# Strain sharing in a cut Si/SiGe nanosheet stack

I want the tensile strain that the Si sheets acquire when a coherent stack grown on Si is cut to length and relaxes without bending. Layer 1 is Si and layer 2 is SiGe; $h_1$ and $h_2$ are the total thicknesses of each material. The misfit is $e=(a_2-a_1)/a_1>0$, with $a_i$ the unstrained lattice constants. Tension is positive.

My axes are $x$ along the length, [110], $y$ along the width, $[1\bar10]$, and $z$ along the growth direction, [001]. I measure the in-plane strains $u$ (along $x$) and $w$ (along $y$) from the unstrained Si lattice. To first order, the elastic strains are then $u,w$ in Si and $u-e,\,w-e$ in SiGe.

The premises are linear elasticity, coherent interfaces, a traction-free top and underside after release from the substrate, and strains $u,w$ uniform over the part of the stack considered.

## Problem 1. How stiff is a layer with a free top face?

Find the in-plane stresses of a cubic layer with elastic strains $u,w$ along [110] and $[1\bar10]$, when $\sigma_z=0$.

**Solution.** In the cube axes the two in-plane normal strains both equal $(u+w)/2$, and the tensor shear strain has magnitude $|u-w|/2$. With $\epsilon_z$ the strain along $z$, the energy density is

$$W=\frac{C_{11}+C_{12}}{4}(u+w)^2+\frac{C_{44}}{2}(u-w)^2+\frac{C_{11}}{2}\epsilon_z^2+C_{12}(u+w)\epsilon_z .$$

The condition $\sigma_z=\partial W/\partial\epsilon_z=0$ gives $\epsilon_z=-C_{12}(u+w)/C_{11}$. I insert this and differentiate with respect to $u$ and $w$:

$$\sigma_x=Qu+Pw,\qquad \sigma_y=Pu+Qw,$$

$$Q=\frac{C_{11}+C_{12}}{2}+C_{44}-\frac{C_{12}^2}{C_{11}},\qquad P=\frac{C_{11}+C_{12}}{2}-C_{44}-\frac{C_{12}^2}{C_{11}} .$$

Equal strains $u=w$ bring in the biaxial modulus

$$B=Q+P=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

For an isotropic layer with Young's modulus $E$ and Poisson ratio $\nu$, the same steps give $Q=E/(1-\nu^2)$, $P=\nu Q$ and $B=E/(1-\nu)$.

For Si I use the compiled values of Oses 2018, whose temperature is not stated: $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $Q_1=$ 170 GPa, $P_1=$ 10.6 GPa and $B_1=$ 180 GPa.

## Problem 2. What force does the cut release?

Before the cut, the substrate holds the whole stack at the Si lattice constant. Find the force per unit width through a section normal to $x$.

**Solution.** Coherence with the substrate means $u=w=0$. The Si sheets are unstressed. The SiGe layers have elastic strain $-e$ in both directions, so their stress is

$$\sigma_{x,2}=-(Q_2+P_2)e=-B_2e .$$

The force per unit width is therefore

$$N_0=-B_2eh_2 .$$

The driving force contains $B_2$ because the SiGe was compressed along both axes. A cut that frees the length alone does not change this starting stress. The stiffness that opposes a later change of length depends on what the width does, so I keep $w$ in the next step.

## Problem 3. How is the misfit shared?

After the cut, the ends carry no traction. Find $u$ for a stack that stays flat, first with a prescribed width strain $w$, then with free side faces.

**Solution.** The top and underside carry no shear traction, so the force per unit width is constant along $x$. It vanishes at the ends and hence in every section:

$$h_1(Q_1u+P_1w)+h_2\left[Q_2(u-e)+P_2(w-e)\right]=0 .$$

Solving for the length strain,

$$u=\frac{B_2eh_2-(P_1h_1+P_2h_2)w}{Q_1h_1+Q_2h_2}.$$

**Width held.** If the width stays at its as-grown value, $w=0$ and

$$\boxed{u_{\rm held}=e\,\frac{B_2h_2}{Q_1h_1+Q_2h_2}} .$$

**Width free.** The force along $y$ must vanish too. Its balance is the one above with $u$ and $w$ exchanged. Subtracting the two balances leaves

$$(u-w)\left[(Q_1-P_1)h_1+(Q_2-P_2)h_2\right]=0 .$$

Problem 1 gives $Q_i-P_i=2C_{44,i}$, which is positive for a stable crystal. Thus $w=u$, and

$$\boxed{u_{\rm free}=e\,\frac{B_2h_2}{B_1h_1+B_2h_2}} .$$

For isotropic layers with a common Poisson ratio, the factors $1/(1-\nu)$ cancel in the free case:

$$u_{\rm free}=e\,\frac{E_2h_2}{E_1h_1+E_2h_2},\qquad u_{\rm held}=(1+\nu)\,u_{\rm free}.$$

So the form with Young's moduli belongs to a stack free in both in-plane directions. Holding the width adds the factor $1+\nu$: the SiGe remains compressed along $y$, and its Poisson expansion pushes along $x$.

The limit $h_1/h_2\to0$ checks this. The free stack reaches $u=e$, the natural length of SiGe. The stack held in width reaches $u=e(1+P_2/Q_2)$, which exceeds $e$ when $P_2>0$.

## Problem 4. Does the energy agree?

For the stack free in length and width, obtain $u$ from the elastic energy and find the fraction of energy released.

**Solution.** With $w=u$, the energy density of a layer is $B$ times the square of its elastic strain. Per unit area of the stack,

$$U(u)=B_1h_1u^2+B_2h_2(u-e)^2 .$$

Setting $dU/du=0$ returns $u_{\rm free}$. The second derivative, $2(B_1h_1+B_2h_2)$, is positive, so this is the minimum. Its value is

$$U_{\min}=e^2\,\frac{B_1h_1B_2h_2}{B_1h_1+B_2h_2}.$$

The grown stack starts with $U(0)=B_2h_2e^2$. The released fraction is

$$1-\frac{U_{\min}}{U(0)}=\frac{B_2h_2}{B_1h_1+B_2h_2}=\frac{u_{\rm free}}{e}.$$

The share of the misfit passed to the Si is also the share of the stored energy released.

## Problem 5. When does the stack stay flat by itself?

Take six Si sheets of thickness $t_s$, six ordinary SiGe layers of thickness $t_g$ and one SiGe separator of thickness $t_d$. From bottom to top, the order is three SiGe/Si pairs, the separator, then three Si/SiGe pairs. Show that no external moment is needed to keep this stack flat. What changes if the top SiGe layer is missing?

**Solution.** I measure $z$ from the mid-plane. The order of layers is its own mirror image, so $Q(z)$, $P(z)$ and the misfit profile are even in $z$.

Let the strains be $u+\kappa_xz$ and $w+\kappa_yz$. The curvature terms drop out of the force balances because their integrands are odd. The misfit drops out of the moment balances for the same reason. With $D_Q=\int Qz^2dz$ and $D_P=\int Pz^2dz$, the moment balances are

$$D_Q\kappa_x+D_P\kappa_y=0,\qquad D_P\kappa_x+D_Q\kappa_y=0 .$$

Their sum and difference contain the factors $D_Q+D_P=\int Bz^2dz$ and $D_Q-D_P=\int2C_{44}z^2dz$. Both are positive for stable crystals, so $\kappa_x=\kappa_y=0$. With the width held and $\kappa_y=0$ imposed, the first balance gives $\kappa_x=0$ as well.

Now I remove the top SiGe layer. The mid-plane drops by $t_g/2$, while the Si sheets keep their places. Their first moment of thickness about the new mid-plane is

$$6t_s\,\frac{t_g}{2}=3t_st_g .$$

The SiGe has the opposite first moment, because the two add to zero about the mid-plane. If the stack is held flat, the moment per unit width is

$$M=\int\sigma_xz\,dz=3t_st_g(\sigma_{x,1}-\sigma_{x,2}).$$

The Si is in tension and force balance puts the SiGe in compression, so $M>0$. This shortened stack needs an external moment to stay flat; the mirror-symmetric one does not.

## Problem 6. Six sheets and a thick separator

Apply the result to a complementary stack with the symmetric order of Problem 5. Three sheets lie below the separator and three above it. The thicknesses are $t_s=$ 6 nm, $t_g=$ 10 nm and $t_d=$ 30 nm. Find the strain and stress in the Si, and the effect of the separator's extra thickness.

**Solution.** For the SiGe I assume a misfit $e=$ 1.0 %. I also assume that all its elastic constants are $r=$ 0.93 times those of Si. The results below are therefore those of this model stack.

The total thicknesses are

$$h_1=6t_s,\qquad h_2=6t_g+t_d,$$

which gives $h_1=$ 36 nm and $h_2=$ 90 nm. Before the cut, the compressive force per unit width has magnitude $B_2eh_2=$ 151 N/m.

Scaling all elastic constants by $r$ scales $Q$, $P$, $B$ and Young's modulus by $r$. The free result becomes

$$u_{\rm free}=e\,\frac{rh_2}{h_1+rh_2},\qquad u_{\rm held}=\frac{B_1}{Q_1}\,u_{\rm free}.$$

The stresses in the Si follow from Problem 1. For free width, both in-plane stresses are $B_1u_{\rm free}$. For held width, they are $Q_1u_{\rm held}$ along the length and $P_1u_{\rm held}$ along the width.

| Quantity in the Si sheets | Width free | Width held |
|---|---:|---:|
| Length strain (%) | 0.699 | 0.743 |
| Width strain (%) | 0.699 | 0 |
| Length stress (GPa) | 1.26 | 1.26 |
| Width stress (GPa) | 1.26 | 0.0787 |

The equal length stresses follow from the force balance. With $Q_2=rQ_1$ and $P_2=rP_1$, it reads

$$\sigma_{x,1}(h_1+rh_2)=rB_1eh_2,$$

and $w$ has dropped out. In this model, the width condition changes the length strain and the width stress, but not the length stress. The SiGe balances the Si with $\sigma_{x,2}=-\sigma_{x,1}h_1/h_2=$ −0.504 GPa.

For the separator, I differentiate the free result at fixed $h_1$:

$$\frac{\partial u_{\rm free}}{\partial h_2}=e\,\frac{B_1B_2h_1}{(B_1h_1+B_2h_2)^2}>0 .$$

More SiGe stretches the Si further, with a gain per added nanometre that falls as $h_2$ grows. If the separator were as thick as an ordinary SiGe layer, $h_2$ would be $7t_g$ and the free strain 0.644 %. The extra thickness raises it by 0.0553 percentage points, to 0.699 %.

The falling gain per added nanometre, found by differentiating the free result, appears in the plot as the flattening of the length strain with separator thickness $t_d$. The sheets and ordinary SiGe layers are fixed at $t_s=$ 6 nm and $t_g=$ 10 nm, with $e=$ 1.0 % and $r=$ 0.93. The curve for held width lies above that for free width throughout, and both stay below the misfit over the range shown.

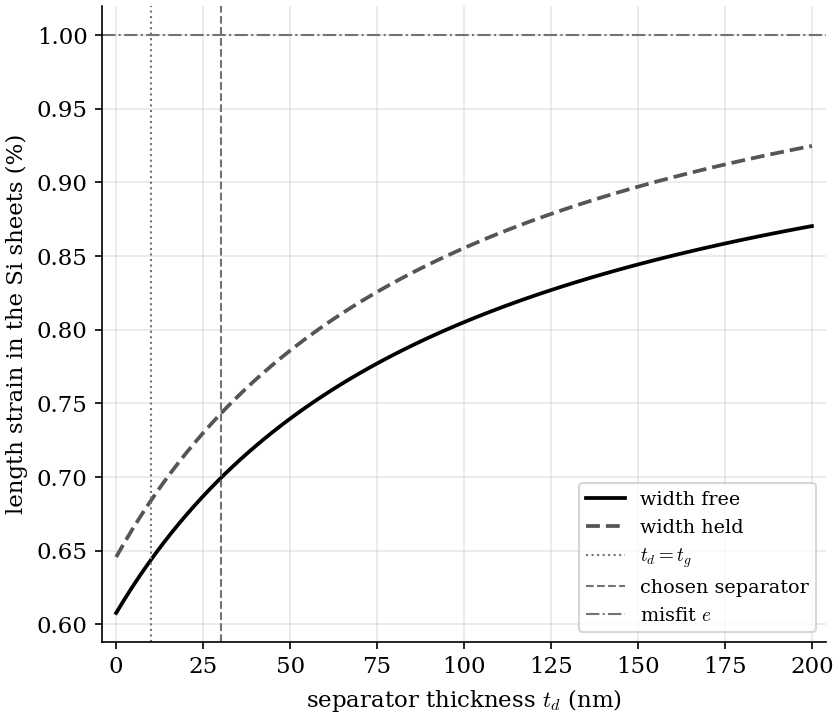

With length and width free, the six sheets thus take up 69.9 % of the assumed misfit as tensile strain, and the mirror-symmetric order keeps the stack flat.